# Watson mass scaling of Dunham coefficients and the parts of Δ₀₁

## Premises and conventions

The molecule AB is a neutral diatomic in an isolated $^1\Sigma$ electronic state. $M_A$ and $M_B$ are atomic masses, $\mu=M_AM_B/(M_A+M_B)$ and $\lambda_i=m_e/M_i$. The couplings to other electronic states have been eliminated to second order. We take the resulting radial Hamiltonian (volume element $dR$) as the starting point:

$$H=-\frac{\hbar^2}{2\mu}\frac{d}{dR}(1+\beta)\frac{d}{dR}+V+V_{ad}+\frac{\hbar^2J(J+1)}{2\mu R^2}(1+\alpha),$$

$$V_{ad}=\sum_i\lambda_i s_i(R),\qquad \alpha=\sum_i\lambda_i t_i(R),\qquad \beta=\sum_i\lambda_i r_i(R).$$

The functions $V,s_i,t_i,r_i$ are smooth and independent of the nuclear masses. $V$ has its minimum at $R_e$, with $V(R_e)=0$ and $V''(R_e)=k_e>0$. All results are first order in the $\lambda_i$. The Dunham coefficients are energies, defined by

$$E=\sum_{kl}Y_{kl}\,(v+\tfrac12)^k[J(J+1)]^l .$$

## Why $t_i$ is the rotational g part

Let $I_n$ be the moment of inertia of the bare nuclei and $L$ the electronic angular momentum about their centre of mass. The rotational energy $(J-L)_\perp^2/2I_n$ contains the coupling $-J\cdot L/I_n$. With

$$\chi=2\sum_{n\neq0}\frac{|\langle n|L_x|0\rangle|^2}{E_n-E_0},$$

second-order perturbation theory gives the energy $(J^2/2I_n)(1-\chi/I_n)$. First-order theory gives an induced electronic angular momentum $\chi J/I_n$.

The electrons carry the magnetic moment $-(e/2m_e)\chi J/I_n$, and the nuclei carry $(e/2)\sum_iZ_iR_i^2\,J/I_n$, where $R_i$ is the distance of nucleus $i$ from the centre of mass. We measure the moment along $J$ in units of $(e/2m_p)J$, which gives

$$g=\frac{m_p\sum_iZ_iR_i^2}{I_n}-\frac{m_p}{m_e}\frac{\chi}{I_n}.$$

Atomic masses place $Z_i$ electrons on nucleus $i$. To first order in $m_e$, therefore, $1/I_n=(1/I)(1+m_e\sum_iZ_iR_i^2/I_n)$ with $I=\mu R^2$. The rotational energy becomes $(J^2/2I)[1+(m_e/m_p)g]$, so that

$$\alpha(R)=\frac{m_e}{m_p}\,g(R),\qquad g(R)=m_p\sum_i\frac{t_i(R)}{M_i}.$$

## Mass scaling of all coefficients

Define

$$\epsilon=\frac{\hbar}{\sqrt\mu},\qquad \eta=\epsilon(v+\tfrac12),\qquad \kappa=\epsilon^2J(J+1).$$

In these variables $\mu$ enters the Hamiltonian through $\epsilon$ in the radial kinetic energy, and the rotational term is $\kappa(1+\alpha)/2R^2$. Let $W=V+V_{ad}+\kappa(1+\alpha)/2R^2$. The leading WKB condition between the turning points is

$$\int_{R_1}^{R_2}\sqrt{\frac{2(E-W)}{1+\beta}}\;dR=\pi\eta .$$

It fixes $E$ as a function of $\eta$, $\kappa$ and the $\lambda_i$. By Dunham's all-order WKB condition, a formal series, the further terms at fixed $\eta$ and $\kappa$ carry even powers of $\epsilon$. The first has the factor

$$\epsilon^2=\frac{\hbar^2}{\mu}=\frac{\hbar^2}{m_e}(\lambda_A+\lambda_B),$$

so it is also of first order in the $\lambda_i$. Products of $\epsilon^2$ with $\alpha$, $\beta$ or $V_{ad}$ are of second order and drop out. Hence

$$E=F(\eta,\kappa)+\sum_i\lambda_i\left[F_i(\eta,\kappa)+\frac{\hbar^2}{m_e}G(\eta,\kappa)\right],$$

where $F$, $F_i$ and $G$ contain no nuclear mass. Let $f_{kl}$, $f^i_{kl}$ and $g_{kl}$ be their coefficients of $\eta^k\kappa^l$. Since $\eta^k\kappa^l=\hbar^{k+2l}\mu^{-(k+2l)/2}(v+\frac12)^k[J(J+1)]^l$, every coefficient with $f_{kl}\neq0$ obeys

$$\boxed{Y_{kl}=U_{kl}\,\mu^{-(k+2l)/2}\left[1+\frac{m_e}{M_A}\Delta^A_{kl}+\frac{m_e}{M_B}\Delta^B_{kl}\right]}$$

$$U_{kl}=\hbar^{k+2l}f_{kl},\qquad \Delta^i_{kl}=\frac{f^i_{kl}+(\hbar^2/m_e)\,g_{kl}}{f_{kl}}.$$

$Y_{00}$ is excluded, because $V(R_e)=0$ makes $f_{00}=0$.

## $\Delta_{01}$: the leading-order parts

$Y_{01}$ is the term with $\eta^0\kappa^1$. At $\eta=0$ the action integral vanishes, so the leading energy is the minimum of $W$, and $\beta$ drops out. At a minimum, the derivative of the minimum value with respect to $\kappa$ equals the explicit derivative. At $\kappa=0$ this is

$$\left.\frac{\partial W_{min}}{\partial\kappa}\right|_{0}=\frac{1+\alpha(R_*)}{2R_*^2},$$

where $R_*$ minimises $V+V_{ad}$. From $k_e(R_*-R_e)+V_{ad}'(R_e)=0$ we get $R_*=R_e-V_{ad}'(R_e)/k_e$, and therefore

$$\frac{1+\alpha(R_*)}{2R_*^2}=\frac{1}{2R_e^2}\left[1+\alpha(R_e)+\frac{2V_{ad}'(R_e)}{k_eR_e}\right].$$

A positive adiabatic slope shortens the bond and raises $Y_{01}$. With $B_e=\hbar^2/2\mu R_e^2$, the leading coefficient is $U_{01}/\mu=B_e$.

## $\Delta_{01}$: the higher-order WKB part

Here $\alpha=\beta=V_{ad}=0$ suffices. Let $\xi=(R-R_e)/R_e$, $V_0=k_eR_e^2/2$ and

$$V=V_0\xi^2(1+a_1\xi+a_2\xi^2+a_3\xi^3+\dots),\qquad \tau=\frac{B_eJ(J+1)}{V_0}.$$

To first order in $\tau$, the potential with its centrifugal term $V_0\tau(1+\xi)^{-2}$ has its minimum at $\xi=\tau$. With $y=\xi-\tau$ it is a constant plus $V_0(f_2y^2+f_3y^3+f_4y^4+\dots)$, where

$$f_2=1+3(1+a_1)\tau,\quad f_3=a_1+4(a_2-1)\tau,\quad f_4=a_2+5(1+a_3)\tau .$$

Scale $y=\ell q$ with $\ell^4=B_e/(V_0f_2)$. The harmonic part becomes $\hbar\Omega\,(p^2+q^2)/2$, where $p=-i\,d/dq$ and $\hbar\Omega=2\sqrt{V_0f_2B_e}$. With $N=v+\frac12$, the quartic term enters in first order through

$$\langle q^4\rangle=\tfrac32N^2+\tfrac38 .$$

The cubic term enters in second order. The squared elements of $q^3$ from $v$ to $v+1$, $v-1$, $v+3$ and $v-3$ are $\frac98(v+1)^3$, $\frac98v^3$, $\frac18(v+1)(v+2)(v+3)$ and $\frac18v(v-1)(v-2)$. Divided by $v-v'=-1,\,1,\,-3,\,3$ and added, they give

$$-\tfrac{15}{4}N^2-\tfrac{7}{16}.$$

The $N^2$ parts are $\eta^2$ terms of $F$. The constants form $\epsilon^2G(0,\kappa)$. Their prefactors are $V_0f_4\ell^4=B_ef_4/f_2$ and $(V_0f_3\ell^3)^2/\hbar\Omega=B_ef_3^2/2f_2^2$, so

$$\epsilon^2G(0,\kappa)=B_e\left[\frac{3f_4}{8f_2}-\frac{7f_3^2}{32f_2^2}\right].$$

The part linear in $\tau$ is $B_e\tau P/8$, with

$$P=15+14a_1-9a_2+15a_3-23a_1a_2+\tfrac{21}{2}(a_1^2+a_1^3).$$

This part equals $\delta Y_{01}J(J+1)$, hence

$$\delta Y_{01}=\frac{B_e^2P}{8V_0},\qquad \frac{\mu\,\delta Y_{01}}{m_eB_e}=\frac{\hbar^2P}{8m_ek_eR_e^4}.$$

The last expression contains no nuclear mass. Since $\delta Y_{01}/B_e=(\lambda_A+\lambda_B)\,\mu\,\delta Y_{01}/(m_eB_e)$, it enters $\Delta^A_{01}$ and $\Delta^B_{01}$ equally. Collecting the three parts:

$$\boxed{\Delta^A_{01}=t_A(R_e)+\frac{2s_A'(R_e)}{k_eR_e}+\frac{\mu\,\delta Y_{01}}{m_eB_e}}$$

They are the rotational g part, the adiabatic slope and the higher-order WKB term. $\Delta^B_{01}$ follows by exchanging the labels.

## Illustration: a model of CO

The model has the atomic masses 12 amu ($^{12}$C), 13.00335 amu ($^{13}$C) and 15.9949 amu ($^{16}$O). All its other parameters are assumed, so the results belong to the model:

- $R_e=$ 1.13 Å and $k_e=$ 120 eV/Å²
- constant $t_C=$ −2.1 and $t_O=$ −2.2
- slopes $s_C'(R_e)=$ 7 eV/Å and $s_O'(R_e)=$ 10 eV/Å
- $\beta=0$, $V=V_0(1-R_e/R)^2$ and $s_i=-s_i'(R_e)R_e^2/R$

Expanding $V$ gives $a_1=-2$, $a_2=3$, $a_3=-4$, so $P=-4$. The parts of $\Delta_{01}$ are:

| Part | C | O |
|---|---|---|
| $t_i(R_e)$ | −2.1 | −2.2 |
| $2s_i'(R_e)/(k_eR_e)$ | 0.103 | 0.147 |
| $\mu\,\delta Y_{01}/(m_eB_e)$ | −0.0195 | −0.0195 |
| $\Delta^i_{01}$ | −2.016 | −2.072 |

This model can be solved in closed form, which checks the sum. With $x=R/R_e$ and $S=R_e\sum_i\lambda_is_i'(R_e)$, the radial equation is

$$-B_e\psi''+\left[\frac{V_0+B_e(1+\alpha)J(J+1)}{x^2}-\frac{2V_0+S}{x}+V_0\right]\psi=E\psi .$$

It has the form of the radial hydrogen equation, so its levels are

$$E=V_0-\frac{(2V_0+S)^2}{4B_e\left[v+\frac12+\sqrt{\frac14+V_0/B_e+(1+\alpha)J(J+1)}\right]^2}.$$

The coefficient of $(v+\frac12)^0J(J+1)$ is

$$Y_{01}=B_e\,\frac{(1+\alpha)(1+S/2V_0)^2}{(1+B_e/4V_0)^2}.$$

Dividing by $hc$ gives $Y_{01}=$ 1.9252399 cm⁻¹ for $^{12}$C$^{16}$O and 1.8403770 cm⁻¹ for $^{13}$C$^{16}$O. Scaling the first value by the ratio of reduced masses alone predicts 1.8403640 cm⁻¹ for the second, which is too low by 1.31 × 10⁻⁵ cm⁻¹. The carbon correction follows from the two closed-form values:

$$\Delta^C_{01}=\frac{\mu'Y_{01}'/(\mu Y_{01})-1}{m_e(1/M_C'-1/M_C)},$$

where primes denote $^{13}$C$^{16}$O. This gives −2.017, in agreement with the sum −2.016 in the table to within the first order in $m_e/M_i$ used here.

The carbon mass $M_C'$ is varied in the plot, which shows the closed-form deviation from reduced-mass scaling, $\mu'Y_{01}'/(\mu Y_{01})-1$, and its three first-order parts; the reference mass $M_C=$ 12 amu, the oxygen mass $M_O=$ 15.9949 amu and the other model parameters listed above are held fixed. For $M_C'>M_C$ the rotational g part lies slightly above the closed-form curve. The negative adiabatic part outweighs the small positive WKB part and brings the total down.

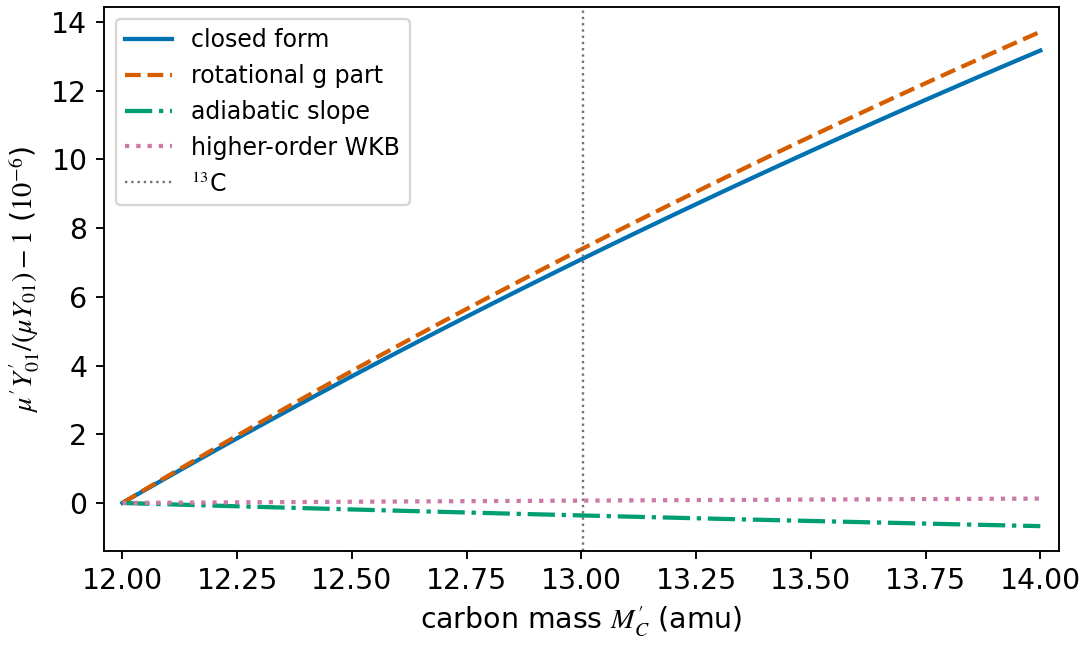

